Question: How does a tunnelling splitting scale when the double well is asymmetric?

A kink joins degenerate minima, but my two wells have different curvatures, so their zero-point levels differ. How does that offset enter the splitting, and when does it take over from tunnelling? What would deuteration do to a hydrogen defect in a gate oxide?

Answer

The level offset d and twice the kink coupling ħK add in quadrature, so the crossover lies at |d| = 2ħK.

1. Model and dimensions

Take a mass m in V(x) = V₀(1 − x²/aᵢ²)², with aᵢ = a_L for x < 0 and a_R for x > 0, and raise the right half by ε. Count ε as of order ħ, like the zero-point energies, so that the kink runs between the degenerate minima of V. With 0 ≤ η < 1, write

a_L = a(1 + η), a_R = a(1 − η), ω = √(8V₀/(ma²)).

The well frequencies are ω_L = ω/(1 + η) and ω_R = ω/(1 − η). The kink action in units of ħ, integrated between the minima, is

s = ∫√(2·m·V(x)) dx/ħ = 16V₀/(3ħω).

Its halves are s_L/2 and s_R/2, with s_L = s(1 + η) and s_R = s(1 − η).

Six quantities (m, V₀, a_L, a_R, ε, ħ) and three base dimensions leave three groups. The gap Δ between the two lowest levels is therefore ħω times a function of s, η and ε/ħω. Equations (1) to (3) assume sᵢ ≫ 1 and |d| ≪ ħω.

2. Offset and coupling

With y = |x|/aᵢ, the WKB tail matched to the oscillator ground state of well i is

ψᵢ = (mωᵢ/(πħ))^(1/4) [2/(1 + y)] exp[−sᵢ(2 − 3y + y³)/4].

Measured from that well's bottom, the Hamiltonian gives Ĥψᵢ/ψᵢ = ħωᵢ[1/2 − 2/(3sᵢ(1 + y)²)]. Since ψᵢ² is concentrated at y = 1, the level lies at ħωᵢ[1/2 − 1/(6sᵢ)] through first order in 1/sᵢ. Right minus left is

d = ε + ħω [η/(1 − η²)] [1 − 2/(3s(1 − η²))].  (1)

Herring's formula at x = 0, ħK = (ħ²/(2m))(ψ_L ψ_R′ − ψ_R ψ_L′), gives K = vψ_L(0)ψ_R(0) to leading order, with v = √(2V₀/m). Each side supplies a half-kink factor √Kᵢ, where Kᵢ = vψᵢ(0)² = ωᵢ√(6sᵢ/π) exp(−sᵢ). Hence

K = √(K_L K_R) = ω√(6s/π) exp(−s) (1 − η²)^(−1/4).  (2)

A tail of energy E carries a factor exp(±Eτ/ħ), with τ the imaginary time along the kink and the upper sign for ψ_L. Moving the dividing point by τ thus multiplies K by exp(−dτ/ħ), which tends to 1 for τ of order 1/ω under the premise on d.

The two-level Hamiltonian has diagonal elements −d/2, +d/2 and off-diagonal elements −ħK. Its ground state is cos φ ψ_L + sin φ ψ_R, with 0 < φ < π/2, and

Δ = √(d² + (2ħK)²), tan 2φ = 2ħK/d.  (3)

3. Small and large offset

Put r = d/(2ħK) and take r ≥ 0; reversing its sign exchanges the wells. The upper well holds the weight sin²φ = [1 − r/√(1 + r²)]/2. Expanding gives:

• r ≪ 1: Δ ≈ 2ħK(1 + r²/2) and φ ≈ π/4 − r/2. The mixing responds at first order, the gap at second.
• r = 1: Δ = d√2 and φ = π/8.
• r ≫ 1: Δ ≈ d[1 + 1/(2r²)] and sin²φ ≈ 1/(4r²). The states localise.

4. Small and large shape asymmetry

For η ≪ 1, K rises by the fraction η²/4, whereas d − ε ≈ ħωη[1 − 2/(3s)] is linear in η. At ε = 0 the crossover therefore comes at the exponentially small value

η_c ≈ √(24s/π) exp(−s)/[1 − 2/(3s)].

For η of order 1, with 1 − η ≫ 1/s, the premise on d requires ε to cancel the zero-point difference. Sweeping ε then takes Δ through a minimum of 2ħK, with |d| < 2ħK over a window of width 4ħK.

5. Large and small action

At ε = 0 and small η, r ≈ η√(π/(24s)) exp(s) for large s. Taking the logarithm of r = 1 and iterating once gives

s_c ≈ Λ + ½ ln Λ, Λ = ln(√(24/π)/η).

Since s ∝ √m and ω ∝ 1/√m, the leading mass dependence changes from Δ ∝ m^(−1/4) exp(−s) below s_c to Δ ∝ m^(−1/2) above it.

The harmonic level ħω/2 reaches the barrier top at s = 8/3. For s ≪ 1 and η = ε = 0, substitute x = a s^(−1/3) u:

Ĥ = V₀ + ħω s^(−1/3) [−(1/3)∂²/∂u² + 3u⁴/16 − (3/8)s^(2/3) u²].

Treating the last term as a first-order perturbation of the quartic oscillator, solved numerically, gives the power law

Δ ≈ ħω s^(−1/3) [0.754 − 0.245 s^(2/3)].

6. A model oxide defect

Let hydrogen (1.008 amu) or deuterium (2.014 amu) move between two sites, with assumed parameters V₀ = 300 meV, a = 0.5 Å, η = 0.001 and ε = 0. The offset is then purely zero-point energy. For this model, equations (1) to (3) give (hydrogen; deuterium):

ħω: 200; 141 meV
s: 8.02; 11.3
d: 0.183; 0.133 meV
2ħK: 0.514; 0.0157 meV
Δ: 0.546; 0.134 meV
r: 0.356; 8.46
sin²φ: 0.332; 0.00345
η_c: 0.00281; 1.18 × 10⁻⁴

Solving r = 1 gives s_c = 9.10, against 8.96 from the expansion. This lies between the two actions, so deuteration carries the model across the crossover: K falls by a factor of 32.8, and Δ by a factor of 4.08.

Each gap stays flat at its tunnelling value 2ħK until η nears η_c, then joins the offset d, which grows linearly with η. The curves follow equations (1) to (3) for both isotopes, with V₀ = 300 meV, a = 0.5 Å and ε = 0 held fixed. Deuterium leaves its plateau first, so the ratio of the two gaps falls from about 33 at small η to about 1.4 once the offset dominates both; the model defect, at η = 0.001, lies between the two crossovers.

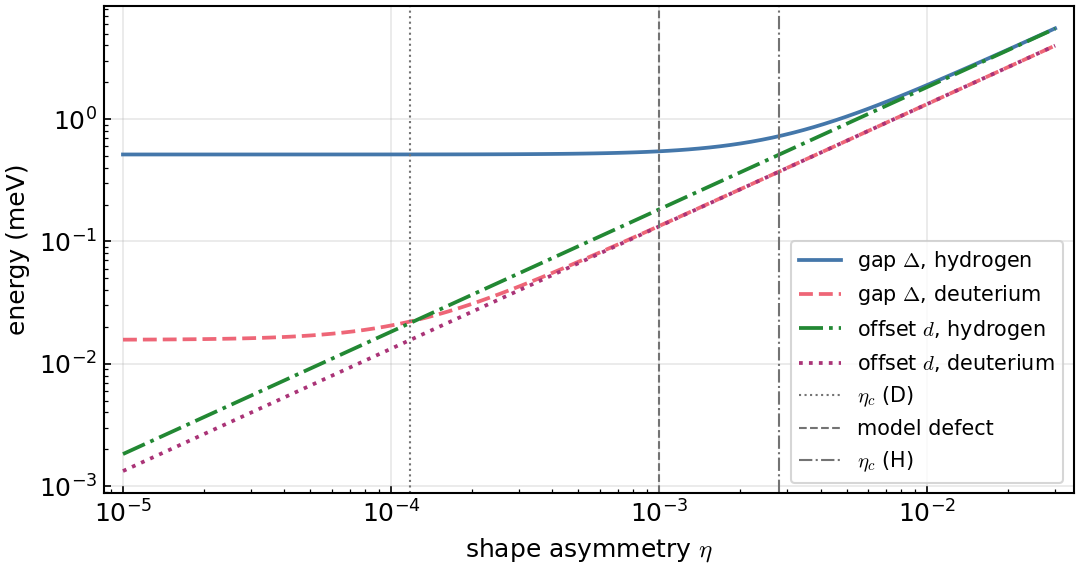

Diagonalising Ĥ on a grid gives Δ = 0.479 meV for hydrogen and 0.133 meV for deuterium. At s = 10 and η = 0.2, the grid gap minimised over ε is 3.56 × 10⁻⁴ ħω. The geometric mean of the grid gaps of the two symmetric wells built from each half is 3.56 × 10⁻⁴ ħω, and the leading-order equation (2) gives 2ħK = 4.01 × 10⁻⁴ ħω.